# Solute resistivity, Hall voltage and the force on a defect

An electric current pushes on defects in a metal in two ways. The electric field $E$ pulls on the defect's charge (the direct force), and scattered electrons hand it their momentum (the wind). The figure shows how the sum turns in a magnetic field $B$ when the defect is a solute that scatters more or less strongly.

The arrows come from a model with one isotropic electron band, copper-like values at 500 K and a total resistivity fixed at 3.0 µΩ cm. The model defect has direct valence $+1$ and receives all the momentum behind its added resistivity. A real atom migrating in copper need not do so.

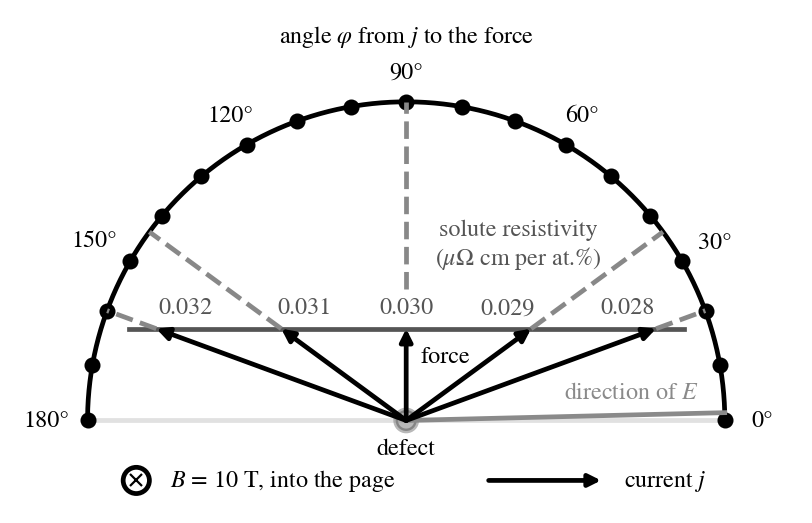

**1. Why do all five arrowheads touch the same horizontal line?**

Their height is the sideways force, which comes from the Hall field acting on the defect's charge. That charge is the same for all five. The wind blows against $j$, with no sideways part in this model, so a stronger scatterer only shifts the arrowhead to the left.

**2. Where would the arrowhead lie for a solute that adds no resistivity?**

Far outside the drawing. Neighbouring arrowheads differ by 0.001 µΩ cm per at.%, and the wind is proportional to this resistivity. Start at the upright arrow, where wind and direct force cancel along $j$, and count down from its label to zero: 30 steps to the right. With no wind left, that distant arrow is the direct force alone, so it must lie along the grey line marked "direction of $E$".

**3. Can the Hall angle be found from the black arrows alone?**

Yes. Compare the height of the upright arrow with the distance between neighbouring arrowheads: it is about three quarters of a step. The direct force is therefore 30 steps long and 0.75 step high, and

$$\tan\theta_H \approx \frac{0.75}{30} = 0.025,\qquad \theta_H \approx 1.4^\circ .$$

This is the slight tilt of the grey line. A Hall measurement gets the same ratio from the sideways and lengthwise voltages, taken over equal distances. Here it came from resistivities, which need no magnetic field to measure, and from the directions of forces. The small Hall angle is also why the force swings round within such a narrow range of solute resistivity.

**4. The magnet is turned down to 5 T. Which way does the force on the 0.029 solute point now?**

The Hall field halves, so the horizontal line drops to half its height. The resistivities in this model don't depend on $B$, so the arrowheads keep their horizontal positions. The 0.029 arrow now rises half as far over one step, which is the same slope as the full height over two steps. That slope is already drawn: it belongs to the 0.028 arrow at 10 T. Follow its dashed extension to the rim, where the dots are 10° apart, and read the answer.